Magnetic dipole decay between ground hyperfine levels

Problem 1. The two levels

Lecturer: Take one electron in the 1s state of a point nucleus with charge Ze, mass M and spin I ≥ 1/2, in no external field. We use SI units and nonrelativistic quantum mechanics, with the premise Zα ≪ 1, where α is the fine-structure constant. A hat marks a vector operator, and angular momenta are in units of ħ. The magnetic moment of the electron is −g_s μ_B Ŝ and that of the nucleus is g_I μ_N Î. Here μ_B = (1/2)eħ/mₑ, μ_N = (1/2)eħ/mₚ, g_s = 2.00232, and g_I > 0 unless we say otherwise. Find the splitting of the 1s state to first order in the interaction of the two moments.

Solution

Student: At a distance r along the unit vector u, a dipole μ makes the field (μ₀/4π)[3(μ·u)u − μ]/r³. The average of (μ·u)u over directions is μ/3, so this field averages to zero in a spherical state. Where would a splitting come from?

Lecturer: From r = 0, which your expression does not cover. The vector potential of the dipole is (μ₀/4π) μ×u/r². The integral of its curl over a ball centred on the nucleus becomes the surface integral (μ₀/4π)∫[μ − (μ·u)u] dΩ = 2μ₀μ/3. This is independent of the radius, so the field contains a contact term (2μ₀/3) μ δ³(r).

With the Bohr radius a₀ = ħ/(αmₑc) and the reduced-mass factor ρ = M/(M + mₑ), the normalised 1s density is |ψ|² = exp(−2r/b)/(πb³), where b = a₀/(ρZ). The energy of the electron's moment in the contact field is therefore

H = a Î·Ŝ, with a = (2μ₀/3) g_s μ_B g_I μ_N/(πb³).   (1)

Student: The energy of a moment in a field is −μ·B. What became of that minus sign?

Lecturer: It cancels the one in the electron's moment, so a > 0. With the total angular momentum F̂ = Î + Ŝ, the eigenvalues of Î·Ŝ are [F(F + 1) − I(I + 1) − 3/4]/2. That is I/2 for F = I + 1/2 and −(I + 1)/2 for F = I − 1/2. The first level, with 2I + 2 sublevels, lies above the second, with 2I sublevels, by

ħω = a(I + 1/2).   (2)

Problem 2. Emission by a magnetic dipole

Lecturer: Find the rate A of spontaneous emission from one upper sublevel i to all the lower sublevels f, in terms of matrix elements. Hold the atom at rest in free space, with the radiation field in its vacuum state. Use Fermi's golden rule, with the premise A ≪ ω, and treat the radiation field as uniform across the atom, with the premise ωb/c ≪ 1.

Solution

Student: Why can't I use the electric dipole rate?

Lecturer: Both levels have even parity and the electric dipole operator is odd, so its matrix element vanishes. The orbital magnetic moment gives zero on an s state. The coupling that we keep is −μ̂·B̂, with

μ̂ = −g_s μ_B Ŝ + g_I μ_N Î.   (3)

Quantise the field in a periodic box of volume V. Each direction of propagation has two linear polarisations, and we label each by the real unit vector ε along its magnetic field. At the atom, the field of a mode is B₀ε times the sum of its creation and annihilation operators. In the vacuum its magnetic energy B₀²V/(2μ₀) is half of the zero-point energy ħω/2, so B₀² = (1/2)μ₀ħω/V. The squared matrix element for emitting one photon into the mode is B₀²|ε·μ_fi|², where μ_fi = ⟨f|μ̂|i⟩.

Student: That goes to zero as the box grows. How can a rate come out of it?

Lecturer: The number of modes per unit energy and solid angle, for one polarisation, is Vω²/(8π³ħc³), so V cancels in the product. Multiplying by the 2π/ħ of the golden rule gives the rate into a solid angle,

dA/dΩ = [μ₀ω³/(8π²ħc³)] Σ_f Σ_ε |ε·μ_fi|².

Student: The vector μ_fi can be complex, and then I cannot measure an angle from it. How do you integrate over directions?

Lecturer: Split it into its real and imaginary parts. Since ε is real, their squared projections add with no cross term. For each part, the two polarisations together give its squared length times sin²θ, where θ is the angle between that part and the direction of emission. The integral of sin²θ over the sphere is 8π/3, and so

A = [μ₀ω³/(3πħc³)] Σ_f |μ_fi|².   (4)

Problem 3. The sum over final states

Lecturer: Evaluate Σ_f |μ_fi|² for any sublevel of F = I + 1/2.

Solution

Student: Equation (3) has two operators in it. Don't I need two sums and a cross term?

Lecturer: One sum does it. Each component of F̂ commutes with F̂², so F̂ has no matrix elements between levels of different F. Between our two levels the matrix element of Î is therefore minus that of Ŝ. Writing S_fi = ⟨f|Ŝ|i⟩, we have

μ_fi = −μ_t S_fi, with μ_t = g_s μ_B + g_I μ_N = η g_s μ_B,   (5)

where η = 1 + g_I mₑ/(g_s mₚ).

Student: Completeness turns a sum of squared matrix elements of Ŝ into ⟨Ŝ²⟩ = 3/4. Why isn't that the answer?

Lecturer: That sum runs over all spin states, including the sublevels of the upper level itself, and we must subtract their share. By the projection theorem, Ŝ acts within a level of given F as γF̂, with γ = ⟨Ŝ·F̂⟩/[F(F + 1)]. In the upper level Ŝ·F̂ = 3/4 + Î·Ŝ = (2I + 3)/4 and F(F + 1) = (2I + 1)(2I + 3)/4, so γ = 1/(2I + 1). The share to subtract is γ²F(F + 1), which leaves

Σ_f |S_fi|² = 3/4 − (2I + 3)/[4(2I + 1)] = I/(2I + 1).   (6)

Student: The projection m of F̂ on the z axis appears nowhere in that. The sublevel with the largest m can reach just one lower sublevel. Does that one channel really supply the whole sum?

Lecturer: Compute it. Label product states by the nuclear projection and the electron spin, so that your sublevel is |I, ↑⟩. Lowering m by one within the upper level gives

[√(2I) |I − 1, ↑⟩ + |I, ↓⟩]/√(2I + 1).

The lower-level state with the same m is the orthogonal combination,

[√(2I) |I, ↓⟩ − |I − 1, ↑⟩]/√(2I + 1).

With S₊ = S_x + iS_y and S₋ = S_x − iS_y, the operator S₋ turns |I, ↑⟩ into |I, ↓⟩. Its squared matrix element to the lower state is 2I/(2I + 1), while those of S₊ and S_z are zero. In |S_fi|² the squared elements of S₊ and S₋ each carry the weight 1/2, so we obtain I/(2I + 1) again.

Problem 4. The decay rate

Lecturer: Assemble the rate. Then evaluate it for a model hydrogen atom with Z = 1, I = 1/2, M = mₚ and an assumed nuclear g factor g_I = 5.6. The hydrogen numbers from here on belong to this model.

Solution

Student: Putting (5) and (6) into (4) gives

A = μ₀ω³ μ_t² I/[3πħc³(2I + 1)].   (7)

But the upper level has 2I + 2 sublevels. Shouldn't I divide by that number?

Lecturer: Equation (6) already refers to one initial sublevel, and it has the same value for each. Any mixture of them decays at the rate (7).

Student: And if g_I is negative? Then a is negative and the levels change places.

Lecturer: Then ħω = |a|(I + 1/2), and the decay starts from F = I − 1/2. The sum of |S_fi|² over the sublevels of both levels is (2I + 2)I/(2I + 1), whichever is higher. By rotational symmetry the 2I initial sublevels share it equally, so (I + 1)/(2I + 1) replaces I/(2I + 1) in (7).

For our hydrogen model g_I is positive, the decay runs from F = 1 to F = 0, and the spin factor is 1/4. Equations (1) and (2) give the frequency ν = ω/(2π) = 1.42 GHz and the wavelength λ = c/ν = 21.1 cm. The rate is

A = μ₀ω³ μ_t²/(12πħc³) = 2.91 × 10⁻¹⁵ s⁻¹,

and the mean life against spontaneous emission is 1/A = 3.44 × 10¹⁴ s, or 1.1 × 10⁷ years. The two premises of Problem 2 are met, since ωb/c = 1.6 × 10⁻⁹ and A/ω = 3.2 × 10⁻²⁵.

Student: Without the nuclear moment there would be no splitting. How much of the radiation is its doing?

Lecturer: Keep it in ω, but drop its coupling to the radiation. That sets η = 1 and turns (7) into

A ≈ μ₀ω³ (g_s μ_B)² I/[3πħc³(2I + 1)],

which is 2.90 × 10⁻¹⁵ s⁻¹ for the model. The rate (7) is larger by the factor η², that is, by 0.30 percent.

Problem 5. Along the hydrogenic sequence

Lecturer: Find how A depends on Z for one-electron ions with g_I > 0, still with the premise Zα ≪ 1.

Solution

Student: The density at the nucleus grows as Z³, so ω³ grows as Z⁹. But the ion shrinks as 1/Z. Shouldn't the squared matrix element take two powers away?

Lecturer: That would need an operator containing a length. The operator (3) acts on the spins, and the spatial factor in its matrix element is ⟨ψ|ψ⟩ = 1 for every Z. To display all the factors, use μ₀e² = 4παħ/c, which gives μ₀μ_Bμ_N = παħ³/(mₑmₚc). Equations (1) and (2) become

ħω = (1/3)(2I + 1) g_s g_I (mₑ/mₚ) ρ³ Z³ α⁴ mₑc².   (8)

In the same way μ₀μ_B² = παħ³/(mₑ²c), so (7) reads A = αη²g_s²(ħω)³ I/[3(2I + 1)ħmₑ²c⁴]. Inserting (8) gives

A = (1/81) g_s⁵ (mₑ/mₚ)³ α¹³ (mₑc²/ħ) Q Z⁹,   (9)

where Q = g_I³ η² I(2I + 1)² ρ⁹.

Student: Changing Z means changing the nucleus, and Q depends on the nucleus. In what sense is this a Z⁹ law?

Lecturer: It is a law for A/Q, or for A at fixed nuclear spin, g factor and mass. Take a model ion with Z = 3 and the assumed values I = 1.5, g_I = 2 and M = 7 amu. Relative to our hydrogen model, Z⁹ supplies a factor 19683 and Q a factor 0.548. Its rate is 3.13 × 10⁻¹¹ s⁻¹.

Student: Its wavelength shrinks as 1/Z³, faster than its radius. Is the field still uniform across it?

Lecturer: Multiplying (8) by b/(ħc) gives ωb/c = (1/3)(2I + 1) g_s g_I (mₑ/mₚ) ρ² α (Zα)². For this ion that is 1.0 × 10⁻⁸, so the premise is met.

Problem 6. From the rate to a brightness temperature

Lecturer: A uniform slab of our model hydrogen atoms has the number density n and the depth ℓ along the line of sight. Its column density is N = nℓ. All atoms are in the 1s state, with the density n₀ in F = 0 and the density n₁ shared equally among the sublevels of F = 1. Define the spin temperature T_s, taken to be positive, by

n₁/n₀ = 3 exp(−x), with x = T₀/T_s and T₀ = hν/k_B = 0.0683 K.

Emission and absorption have the same Doppler profile φ(ν′), with ∫φ dν′ = 1. The line is narrow, so we replace the frequency ν′ by ν outside φ. The Doppler velocity is v = c(ν − ν′)/ν, so |dv| = λ|dν′|. For the spectral radiance L, summed over polarisations, define the brightness temperature as T_B = c²L/(2k_Bν²). Steady unpolarised radiation enters from behind with a brightness temperature T_bg that is constant across the line. Express N through the spectrum that comes out.

Solution

Student: Each atom takes 1.1 × 10⁷ years on average to emit spontaneously. Why should I bother with absorption?

Lecturer: Because absorption is proportional to the same A, so a small A does not favour emission over it. Equally populated sublevels emit isotropically, and spontaneous emission adds hνAφn₁/(4π) to the radiance per unit path. The beam has q = c²L/(2hν³) photons per mode. By Einstein's relations, stimulated emission adds q times the spontaneous term, and absorption removes the same expression with 3n₀ in place of n₁. The 3 is the ratio of the statistical weights. Along the path s,

dL/ds = (hνAφ/4π)[n₁ − (3n₀ − n₁)q].

Since q = T_B/T₀, multiplying by c²/(2k_Bν²) gives

dT_B/ds = κ(Θ − T_B),   (10)

with κ = λ²Aφ(3n₀ − n₁)/(8π) and Θ = T₀n₁/(3n₀ − n₁) = T₀/[exp(x) − 1].

With the optical depth τ = κℓ, the solution at the front face is T_B = T_bg exp(−τ) + Θ[1 − exp(−τ)]. The excess over the background is

ΔT = (Θ − T_bg)[1 − exp(−τ)].   (11)

Student: That still contains the profile φ, which I do not know.

Lecturer: Integrate it away. We have Θκ = λ²AφT₀n₁/(8π), with n₁ = 3n/[exp(x) + 3] and ∫φ dv = λ. Hence Θ∫τ dv = 3λ³AT₀N/(8π[exp(x) + 3]), or

N = C · [exp(x) + 3]/4 · Θ∫τ dv,   (12)

C = 32π/(3λ³AT₀) = 8k_B/(π²μ₀νμ_t²).   (13)

The last form uses the rate of Problem 4. For the model, C = 1.81 × 10¹⁸ cm⁻² per K km/s.

Now add three premises: τ ≪ 1 across the line, x ≪ 1, and T_bg ≪ Θ. Then (11) becomes ΔT ≈ Θτ, and (12) reduces to the thin-slab estimate

N_thin = C∫ΔT dv.   (14)

Student: The spin temperature has dropped out. Shouldn't a hotter gas shine more brightly?

Lecturer: For x ≪ 1 the upper level holds 3/4 of the atoms to leading order, whatever T_s is, and each of them emits at the rate A. A thin slab lets those photons out, so the signal counts atoms. The spin temperature survives in the net absorption: to first order in x we have 3n₀ − n₁ = 3nx/4, so τ falls as 1/T_s at fixed N and profile.

Problem 7. The column density behind a hyperfine signal

Lecturer: Suppose the slab fills the beam of a telescope, and the reading is the Gaussian line

ΔT(v) = T_p exp(−4 ln 2 · v²/w²),

with the peak T_p = 40 K and the full width at half maximum w = 10 km/s. The background is T_bg = 3 K. Find N_thin. Then find N for an assumed spin temperature of 100 K, and decide what the reading implies if T_s is unknown.

Solution

Student: The area of the line is W = T_p w √(π/(4 ln 2)) = 426 K km/s, so (14) gives N_thin = 7.70 × 10²⁰ cm⁻². But the peak is 0.40 times the spin temperature. Can I call that slab thin?

Lecturer: Invert (11) and you need not assume it. Put p = T_p/(Θ − T_bg), which must lie between 0 and 1 for an emission line of finite optical depth. Then

τ(v) = −ln[1 − p exp(−4 ln 2 · v²/w²)].

At the assumed spin temperature p = 0.413, and the optical depth at the line centre is τ₀ = 0.532. To integrate, use −ln(1 − y) = Σ yʲ/j, summed over j ≥ 1, which converges for 0 ≤ y < 1. The jth power of a Gaussian of unit height has 1/√j times the area of that Gaussian. Therefore

∫τ dv = W G(p)/(Θ − T_bg), with G(p) = Σ pʲ⁻¹/(j√j),

again summed over j ≥ 1. Equation (12) becomes

N = N_thin · [exp(x) + 3]/4 · Θ/(Θ − T_bg) · G(p).   (15)

The first factor after N_thin corrects the population of the upper level and equals 1.0002. The second allows for the background that the slab absorbs and equals 1.031. The third allows for the slab's absorption of its own emission and equals 1.191. Together they give N = 9.46 × 10²⁰ cm⁻².

Student: That rests on two assumed numbers, g_I and T_s. The rate goes as the cube of g_I, apart from η². Does the column density inherit that cube?

Lecturer: No. In (13) the product λ³A is independent of ν, so C varies as 1/(g_I η²), while A varies as g_I³η². For the spin temperature, evaluate (15) with a lower and a higher assumed value:

T_s = 60 K: τ₀ = 1.21, N = 1.16 × 10²¹ cm⁻², N/N_thin = 1.51
T_s = 300 K: τ₀ = 0.145, N = 8.18 × 10²⁰ cm⁻², N/N_thin = 1.06

Student: Then one spectrum fits many column densities. What does it fix if I know nothing about T_s?

Lecturer: A lower bound. The first factor in (15) exceeds 1 because x > 0, and the second because Θ > T_bg > 0. The third exceeds 1 because its series starts with 1 and has positive terms. As T_s grows without limit, x and p tend to zero and Θ grows without limit, so all three factors tend to 1. A uniform slab of the model atoms that produces this line therefore holds more than 7.70 × 10²⁰ atoms per cm², and at a spin temperature of 100 K it holds 9.46 × 10²⁰ atoms per cm².

Compare the full result (15) with the thin-slab estimate (14) in the plot, where T_s varies and the reading is fixed at T_p = 40 K, w = 10 km/s and T_bg = 3 K. The column density approaches N_thin from above in a hot slab, and climbs steeply as T_s falls towards T_p + T_bg, where the line centre becomes opaque. The curve with G set to 1 stays close to N_thin, so most of the excess comes from the slab's absorption of its own emission.

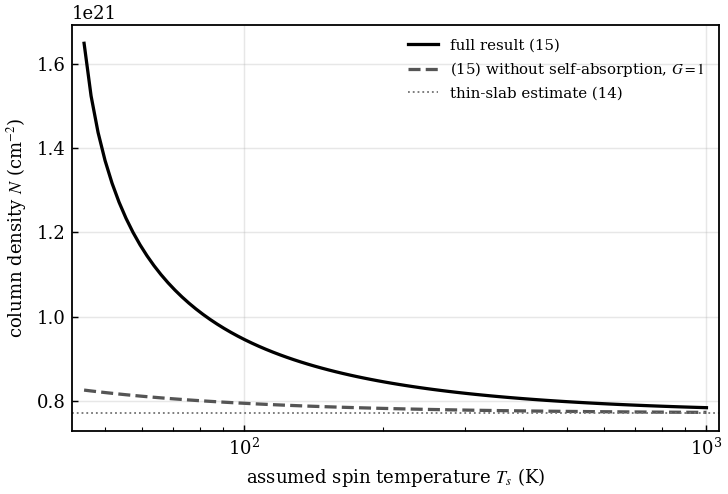

